# MCs⁺ ratios in secondary-ion mass spectrometry: a two-site model of TiAlN

## 1. Conventions

- The target is homogeneous $\mathrm{Ti}_{1-x}\mathrm{Al}_x\mathrm{N}$ with $0<x<1$. M stands for Ti or Al.
- The fractions on the metal sublattice are $x_{\rm Ti}=1-x$ and $x_{\rm Al}=x$. The atomic fractions among all target atoms, implanted Cs not counted, are $c_M=x_M/2$. Hence $c_{\rm Ti}/c_{\rm Al}=(1-x)/x$.
- A Cs⁺ beam of current $I_p$ makes $J=I_p/e$ impacts per second, with $e$ the elementary charge.
- A *yield* is a mean number of particles per impact. A *flux* is $J$ times a yield.
- $I_M$ is the count rate of MCs⁺, and $R=I_{\rm Ti}/I_{\rm Al}$.
- A *matrix effect* is a dependence of the sensitivity $I_M/c_M$ on composition. The ratio is free of matrix effects if $R\,c_{\rm Al}/c_{\rm Ti}$ is the same for all $x$.

## 2. The model: two sites, four states

The surface consists of identical, independent patches, and each impact hits one patch. A patch has two sites:

- a metal site, holding Ti or Al;
- a caesium site, empty (0) or filled (1).

The four states are ordered (Ti,0), (Ti,1), (Al,0), (Al,1). Nitrogen has no site and acts through the values of the parameters.

An impact on a patch follows five rules.

1. The metal atom M is ejected, as a neutral, with probability $s_M$. The vacancy is refilled from the bulk, by Ti with probability $1-x$ and by Al with probability $x$.
2. The Cs atom, if present, is ejected with probability $r$. It leaves as Cs⁺ with probability $P$ and as a neutral otherwise.
3. If the caesium site is now empty, the primary particle sticks there with probability $b$. A primary particle that does not stick takes no further part.
4. If this impact has ejected both M and Cs⁺, they bind to MCs⁺ with probability $k_M$. There is no other route to MCs⁺.
5. An MCs⁺ ion is counted with probability $\eta_M$, which includes the isotopic share of the chosen mass peak.

The random choices are independent, and all the probabilities lie strictly between 0 and 1.

The parameters $s_M$, $r$, $b$ and $P$ may be arbitrary functions of $x$: they carry the matrix effects. The parameters $k_M$ and $\eta_M$ are taken as properties of the pair and of the instrument, independent of $x$.

## 3. Steady state

Probability distributions are column vectors. Entry $(i,j)$ of a transition matrix is the probability of going from state $j$ to state $i$ in one impact.

### Metal site

The occupant changes when it is ejected and the other element replaces it. The probabilities for Ti → Al and Al → Ti are

$$p=x\,s_{\rm Ti},\qquad q=(1-x)\,s_{\rm Al}.$$

In the order (Ti, Al) the transition matrix is

$$T=\begin{pmatrix}1-p&q\\ p&1-q\end{pmatrix}.$$

Its eigenvalues are 1 and

$$\lambda=1-D,\qquad D=p+q=x\,s_{\rm Ti}+(1-x)\,s_{\rm Al}.\tag{1}$$

$D$ is a weighted mean of the $s_M$, so $0<\lambda<1$. The stationary occupations $\theta_M$ balance the two changes, $p\,\theta_{\rm Ti}=q\,\theta_{\rm Al}$, and sum to 1:

$$\theta_{\rm Ti}=\frac{q}{D},\qquad \theta_{\rm Al}=\frac{p}{D}.\tag{2}$$

The yield of element M is $y_M=s_M\theta_M$. Inserting (2),

$$y_M=Y_m\,x_M,\qquad Y_m=y_{\rm Ti}+y_{\rm Al}=\frac{s_{\rm Ti}\,s_{\rm Al}}{D}.\tag{3}$$

By (2), $\theta_{\rm Ti}/\theta_{\rm Al}=(s_{\rm Al}/s_{\rm Ti})(1-x)/x$: the surface is enriched in the element that is harder to eject. By (3), this enrichment compensates the smaller ejection probability, and the ejected metal has the bulk composition. Preferential sputtering survives in the common factor $Y_m$.

### Caesium site

An empty site fills with probability $b$. A filled site empties if its atom is ejected and not replaced, which has probability $r(1-b)$. In the order (0, 1),

$$C=\begin{pmatrix}1-b&r(1-b)\\ b&1-r(1-b)\end{pmatrix}.$$

The eigenvalues are 1 and $\mu=(1-b)(1-r)$, with $0<\mu<1$. The probability $u_n$ that the site is filled after $n$ impacts obeys $u_{n+1}=b+\mu u_n$. Its fixed point $u$, and the yield $Y_+$ of Cs⁺ before any binding, are

$$u=\frac{b}{1-\mu}=\frac{b}{b+r-br},\qquad Y_+=P\,r\,u.\tag{4}$$

### Both sites

Neither site's rules refer to the other site, so the $4\times4$ transition matrix is the Kronecker product $W=T\otimes C$. Its eigenvalues are $1$, $\lambda$, $\mu$ and $\lambda\mu$. The last three are smaller than 1, so every initial distribution tends to one stationary distribution, the product

$$\pi(M,1)=\theta_M\,u,\qquad \pi(M,0)=\theta_M\,(1-u).\tag{5}$$

## 4. Signals and their ratio

A count of MCs⁺ needs the state (M,1), ejection of both atoms, ionisation of the Cs, binding and detection. Multiplying the probabilities,

$$I_M=J\,\pi(M,1)\,s_M\,r\,P\,k_M\,\eta_M.$$

With (5) the factors group into $s_M\theta_M$ and $Pru$, which are the yields (3) and (4):

$$I_M=J\,\eta_M k_M\,(Y_m x_M)\,Y_+.\tag{6}$$

The factor $J\,Y_mY_+$ is common to TiCs⁺ and AlCs⁺. Therefore

$$\boxed{\;R=\frac{I(\mathrm{TiCs^+})}{I(\mathrm{AlCs^+})}=K\,\frac{c_{\rm Ti}}{c_{\rm Al}},\qquad K=\frac{\eta_{\rm Ti}\,k_{\rm Ti}}{\eta_{\rm Al}\,k_{\rm Al}}\;}\tag{7}$$

$K$ contains none of $s_{\rm Ti}$, $s_{\rm Al}$, $r$, $b$ and $P$. No expansion was made: (7) holds in the steady state for all parameter values allowed in Section 2.

**Product of fluxes.** With $F_M=Jy_M$ and $F_+=JY_+$, equation (6) reads $I_M=\eta_Mk_MF_MF_+/J$. At fixed current the signal is proportional to the product of the two fluxes. As a function of current it is linear, because both partners come from the same impact.

**Single signals.** The sensitivity is $I_M/c_M=2J\eta_Mk_MY_mY_+$. Each signal carries the full composition dependence of $Y_mY_+$.

**Cs⁺ as reference.** The Cs⁺ ions that stay unbound have the yield

$$Y_+\left[1-Y_m\left(k_{\rm Ti}x_{\rm Ti}+k_{\rm Al}x_{\rm Al}\right)\right].$$

Dividing (6) by their count rate removes $Y_+$ but leaves $Y_m$. Dividing by a second MCs⁺ signal removes both.

**Calibration.** One standard of known composition $x_0$ gives $K=R(x_0)\,x_0/(1-x_0)$. Solving (7) for the composition, the estimate for any other sample is

$$\hat x=\frac{K}{K+R}.\tag{8}$$

## 5. Numbers

The beam current is 10 nA, so $J$ = 6.24 × 10¹⁰ s⁻¹. All parameters in the following list are assumed. The results are those of the model, not measured properties of TiAlN.

- Ejection: $s_{\rm Ti}$ = 0.3 and $s_{\rm Al}$ = 0.6.
- Caesium site: $r$ = 0.5 and $b$ = 0.2.
- Ionisation of Cs: $P=P_0e^{\gamma x}$ with $P_0$ = 0.1 and $\gamma$ = 2, which keeps $P<1$.
- Binding: $k_{\rm Ti}$ = 0.002 and $k_{\rm Al}$ = 0.001.
- Detection: $\eta_{\rm Ti}$ = 0.08 and $\eta_{\rm Al}$ = 0.1.

Equation (4) gives $u$ = 0.333, and (7) gives $K$ = 1.60. Equations (2), (3), (4) and (6) give the table.

| $x$ | $\theta_{\rm Al}$ | $Y_m$ | $Y_+$ | $I_{\rm Ti}$ (s⁻¹) | $I_{\rm Al}$ (s⁻¹) | $R$ | $Rx/(1-x)$ |
|---|---|---|---|---|---|---|---|
| 0.2 | 0.111 | 0.333 | 0.0249 | 6.62 × 10⁴ | 1.03 × 10⁴ | 6.40 | 1.60 |
| 0.5 | 0.333 | 0.400 | 0.0453 | 9.05 × 10⁴ | 5.66 × 10⁴ | 1.60 | 1.60 |
| 0.8 | 0.667 | 0.500 | 0.0826 | 8.24 × 10⁴ | 2.06 × 10⁵ | 0.400 | 1.60 |

- The surface is poorer in Al than the bulk in every row.
- From the first row to the last, $Y_m$ grows by a factor of 1.50 and $Y_+$ by a factor of 3.32. Both sensitivities grow by the product, 4.98.
- From the first row to the second, the TiCs⁺ signal rises although the Ti content falls.
- The last column is constant and equal to $K$.

Take the middle row as the standard and the first row as the unknown. Scaling the AlCs⁺ signal alone, $\hat x=x_0\,I_{\rm Al}(x)/I_{\rm Al}(x_0)$, returns 0.0915. The ratio estimate (8) returns 0.200, the true value.

The plot below shows $Y_m$, $Y_+$, the sensitivity $I_M/c_M$ and $Rx/(1-x)$ against $x$ for the parameters of this section, each divided by its value at the standard, $x_0$ = 0.5. Both yields rise with $x$, and the sensitivities of TiCs⁺ and AlCs⁺ follow their product along one and the same curve. This common matrix effect cancels in the ratio, so $Rx/(1-x)$ is constant over the whole range of composition.

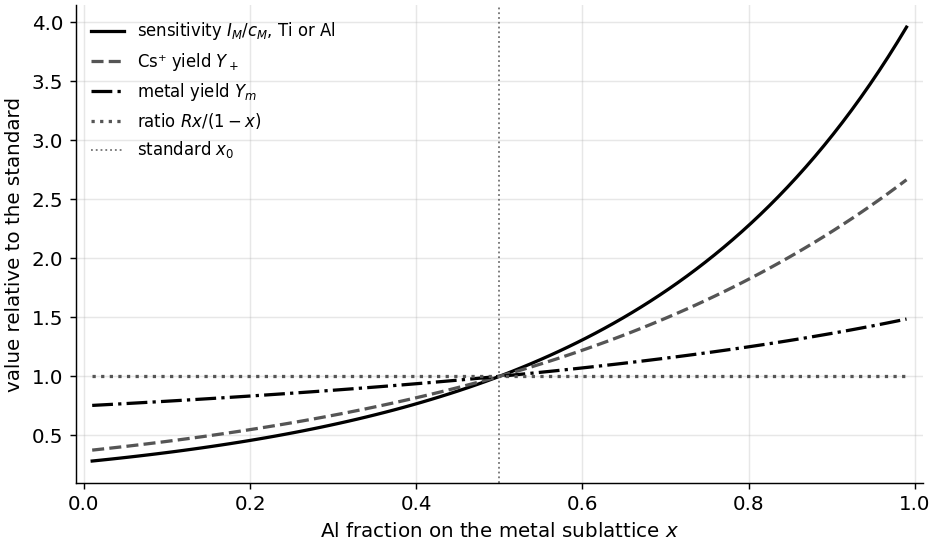

## 6. Removing one premise at a time

Write $R=K_{\rm eff}(x)\,(1-x)/x$ for a modified model. Calibration at $x_0$ puts $K_{\rm eff}(x_0)$ into (8), so that

$$\frac{\hat x}{1-\hat x}=\frac{K_{\rm eff}(x_0)}{K_{\rm eff}(x)}\;\frac{x}{1-x}.\tag{9}$$

A constant factor in $K_{\rm eff}$ is absorbed by the standard. A factor that varies with $x$ is a residual matrix effect.

### (a) Before the steady state

Start a patch with the bulk composition, $\theta_{\rm Al}^{(0)}=x$, and with no caesium, $u_0=0$. This distribution is a product, and $W=T\otimes C$ keeps it a product. The recursions $\theta_{\rm Al}^{(n+1)}=p+\lambda\theta_{\rm Al}^{(n)}$ and $u_{n+1}=b+\mu u_n$ have the solutions

$$\theta_{\rm Al}^{(n)}=\frac{x}{D}\left[s_{\rm Ti}+(1-x)\,\delta\,\lambda^n\right],\qquad u_n=u\,(1-\mu^n),$$

where $\delta=s_{\rm Al}-s_{\rm Ti}$. The Ti occupation is the complement,

$$\theta_{\rm Ti}^{(n)}=\frac{1-x}{D}\left[s_{\rm Al}-x\,\delta\,\lambda^n\right].$$

Let $R_n$ be the ratio of the mean counts at the next impact on a patch that has had $n\ge1$ impacts. The factor $u_n$ is common to both counts, so $R_n=K\,s_{\rm Ti}\theta_{\rm Ti}^{(n)}/(s_{\rm Al}\theta_{\rm Al}^{(n)})$. Relative to the steady value,

$$\frac{R_n}{R}=\frac{1-x\,\delta\,\lambda^n/s_{\rm Al}}{1+(1-x)\,\delta\,\lambda^n/s_{\rm Ti}}.\tag{10}$$

The build-up of caesium cancels at every $n$. The transient of preferential sputtering does not cancel, and it decays with $\lambda^n$. For $\delta>0$, $R_n<R$, and (8) overestimates the Al content.

With the parameters of Section 5 and $x$ = 0.5, the eigenvalue is $\lambda$ = 0.550.

| $n$ | $R_n/R$ | $\hat x$ from (8) |
|---|---|---|
| 1 | 0.676 | 0.596 |
| 5 | 0.963 | 0.509 |
| 10 | 0.998 | 0.500 |

### (b) Part of the metal leaves as ions

Change rule 1: an ejected M is an ion M⁺ with probability $\alpha_M(x)$, and M⁺ does not bind to Cs⁺. The occupations are unchanged, and the neutral yield becomes $(1-\alpha_M)Y_mx_M$. Hence

$$K_{\rm eff}=K\,\frac{1-\alpha_{\rm Ti}}{1-\alpha_{\rm Al}}.\tag{11}$$

If both $\alpha_M$ are at most $a<1$, then $1-a\le K_{\rm eff}/K\le1/(1-a)$, however they vary with $x$.

Let the atomic ions be counted with constant probabilities $\eta'_M$. Their rates are $J\eta'_M\alpha_MY_mx_M$, and their ratio is

$$\frac{I(\mathrm{Ti^+})}{I(\mathrm{Al^+})}=\frac{\eta'_{\rm Ti}}{\eta'_{\rm Al}}\,\frac{\alpha_{\rm Ti}}{\alpha_{\rm Al}}\,\frac{1-x}{x}.\tag{12}$$

Here each element brings its own ionisation probability, and the quotient remains. In (7) the charge of both species comes from the same Cs⁺, and $P$ divides out.

Assume $\alpha_M=a_Me^{\gamma_Mx}$ with $a_{\rm Ti}$ = 0.0001, $\gamma_{\rm Ti}$ = 4, $a_{\rm Al}$ = 0.001 and $\gamma_{\rm Al}$ = 2. From $x$ = 0.2 to 0.8, the coefficient of $(1-x)/x$ in (12) grows by a factor of 3.32. Over the same interval, $K_{\rm eff}$ in (11) changes by 0.12 %.

### (c) Caesium ejection depends on the neighbour

Return to neutral metal and change rule 2: the Cs atom is ejected with probability $r_M$, where M is the occupant of the metal site before the impact. Put $\mu_M=(1-b)(1-r_M)$.

The metal site still follows $T$, so (2) and (3) stand. The joint distribution need not be a product. Write $\pi(M,1)=\theta_Mu_M$, with $u_M$ the probability of a filled caesium site given the neighbour M.

After an impact the caesium site is filled with probability $b$ if it was empty and $b+\mu_M$ if it was filled. Stationarity therefore requires

$$\theta_{M'}u_{M'}=\sum_M T_{M'M}\,\theta_M\,(b+\mu_Mu_M).$$

Divide by $\theta_{M'}$ and use $p\,\theta_{\rm Ti}=q\,\theta_{\rm Al}$:

$$u_{\rm Ti}=b+(1-p)\,\mu_{\rm Ti}u_{\rm Ti}+p\,\mu_{\rm Al}u_{\rm Al},$$

$$u_{\rm Al}=b+q\,\mu_{\rm Ti}u_{\rm Ti}+(1-q)\,\mu_{\rm Al}u_{\rm Al}.$$

Cramer's rule gives

$$u_{\rm Ti}=\frac{b\,(1-\lambda\mu_{\rm Al})}{\Delta},\qquad u_{\rm Al}=\frac{b\,(1-\lambda\mu_{\rm Ti})}{\Delta},\tag{13}$$

$$\Delta=\left[1-(1-p)\mu_{\rm Ti}\right]\left[1-(1-q)\mu_{\rm Al}\right]-pq\,\mu_{\rm Ti}\mu_{\rm Al}.$$

The first bracket exceeds $p\mu_{\rm Ti}$ and the second exceeds $q\mu_{\rm Al}$, so $\Delta>0$.

The signal is now $I_M=J\eta_Mk_M\,(Y_mx_M)\,Pr_Mu_M$. Both $Y_m$ and $P$ still cancel in the ratio, which leaves

$$K_{\rm eff}=K\,G,\qquad G=\frac{r_{\rm Ti}u_{\rm Ti}}{r_{\rm Al}u_{\rm Al}}=\frac{r_{\rm Ti}}{r_{\rm Al}}\,\frac{1-\lambda\mu_{\rm Al}}{1-\lambda\mu_{\rm Ti}}.\tag{14}$$

For $r_{\rm Ti}=r_{\rm Al}$, $G=1$ and (7) returns.

Take $s_M$, $r_M$ and $b$ independent of $x$. Composition then enters $G$ through $\lambda$, with $d\lambda/dx=s_{\rm Al}-s_{\rm Ti}$ from (1). Differentiating (14),

$$\frac{d\ln G}{dx}=\frac{(1-b)\,(r_{\rm Al}-r_{\rm Ti})\,(s_{\rm Al}-s_{\rm Ti})}{(1-\lambda\mu_{\rm Ti})(1-\lambda\mu_{\rm Al})}.\tag{15}$$

Under these premises a residual matrix effect needs two things together: neighbour-dependent Cs ejection and preferential sputtering. If either difference in the numerator vanishes, $G$ is constant and one standard suffices.

Assume $r_{\rm Ti}$ = 0.3 and $r_{\rm Al}$ = 0.7, keep the other parameters of Section 5, and calibrate on the middle row.

| $x$ | $\lambda$ | $G$ | $\hat x$ from (9) |
|---|---|---|---|
| 0.2 | 0.460 | 0.514 | 0.207 |
| 0.5 | 0.550 | 0.538 | 0.5 |
| 0.8 | 0.640 | 0.565 | 0.792 |

$G$ grows by 10 % from the first row to the last, although the ejected metal has the bulk composition in every row.

## 7. The general statement

Take a homogeneous target of any number of elements. M now denotes any of them, with atomic fraction $c_M$. The total sputter yield of target atoms is $Y$. One impact ejects $\nu_M$ free neutral atoms of M and $\nu_+$ ions Cs⁺, both counted before binding. Angle brackets denote the average over impacts, and $Y_+=\langle\nu_+\rangle$.

There are three premises.

1. The layer altered by the beam has a steady mean content of each target element, and target atoms leave it by sputtering and by no other route.
2. MCs⁺ forms from a neutral M and a Cs⁺ of the same impact. At given $\nu_M$ and $\nu_+$ the mean number formed is $k_M\nu_M\nu_+$.
3. Each MCs⁺ is counted with probability $\eta_M$.

**Conservation.** Consider a slab that contains the altered layer and moves inward with the surface. Per impact it loses $Y$ target atoms on average. By premise 1 it gains as many from the bulk, and a fraction $c_M$ of these are M. Its content of M is steady, so the sputter yield of M is $Yc_M$. If a fraction $f_M$ leaves as free neutral atoms, $\langle\nu_M\rangle=f_MYc_M$.

**Pairing.** Define the correlation factor

$$g_M=\frac{\langle\nu_M\nu_+\rangle}{\langle\nu_M\rangle\langle\nu_+\rangle}.$$

Premises 2 and 3 then give

$$I_M=J\eta_Mk_M\langle\nu_M\nu_+\rangle=J\,\eta_Mk_M\,g_M\,f_M\,Yc_M\,Y_+.\tag{16}$$

**Ratio.** For two elements A and B, the common factor $JYY_+$ cancels:

$$\frac{I(\mathrm{ACs^+})}{I(\mathrm{BCs^+})}=K_{AB}\,\frac{c_A}{c_B},\qquad K_{AB}=\frac{\eta_A\,k_A\,f_A\,g_A}{\eta_B\,k_B\,f_B\,g_B}.\tag{17}$$

The ratio is free of matrix effects when $K_{AB}$ does not vary with composition. It is sufficient that each of the four quotients, of $\eta$, $k$, $f$ and $g$, be constant. This is a condition in addition to premises 1 to 3.

**Common correlations cancel.** Independent emission gives $g_M=1$, but (17) does not require it. Let impacts have a random strength $z$ with $\langle z\rangle=1$. At fixed $z$, let $\nu_M$ and $\nu_+$ be independent, with means $z\langle\nu_M\rangle$ and $z\langle\nu_+\rangle$. Then $g_M=\langle z^2\rangle$ for every M. An exponential distribution of $z$ gives $g_M=2$: at fixed yields both signals double, and their ratio is unchanged.

## 8. Model and general statement compared

In the two-site model $\nu_M$ and $\nu_+$ are 0 or 1, so rule 4 satisfies premise 2. Premise 1 follows from the decay of $\lambda^n$ and $\mu^n$. Counting one N atom sputtered per metal atom gives $Y=2Y_m$, so $Yc_M=Y_mx_M$, and (16) reduces to (6).

| Case | $f_M$ | $g_M$ | $K_{\rm Ti,Al}$ |
|---|---|---|---|
| Basic model, Section 4 | 1 | 1 | $K$ |
| Ionised metal, Section 6(b) | $1-\alpha_M$ | 1 | $K(1-\alpha_{\rm Ti})/(1-\alpha_{\rm Al})$ |
| Coupled sites, Section 6(c) | 1 | $r_Mu_M/\sum_{M'}\theta_{M'}r_{M'}u_{M'}$ | $KG$ |

The last row follows from $\langle\nu_M\nu_+\rangle=\theta_Mu_Ms_Mr_MP$, $\langle\nu_M\rangle=\theta_Ms_M$ and $\langle\nu_+\rangle=P\sum_M\theta_Mr_Mu_M$. With the numbers of Section 6(c) at $x$ = 0.5, it gives $g_{\rm Ti}$ = 0.777 and $g_{\rm Al}$ = 1.45. Their quotient is $G$ = 0.538.

Each change in Section 6 affects a different ingredient of (17). The transient violates premise 1, so the sputtered flux lacks the bulk composition. Ionisation of the metal changes $f_{\rm Ti}/f_{\rm Al}$. Coupling of the sites changes $g_{\rm Ti}/g_{\rm Al}$. The beam current and the Cs ionisation probability $P$ cancel from the TiCs⁺/AlCs⁺ ratio in all three cases.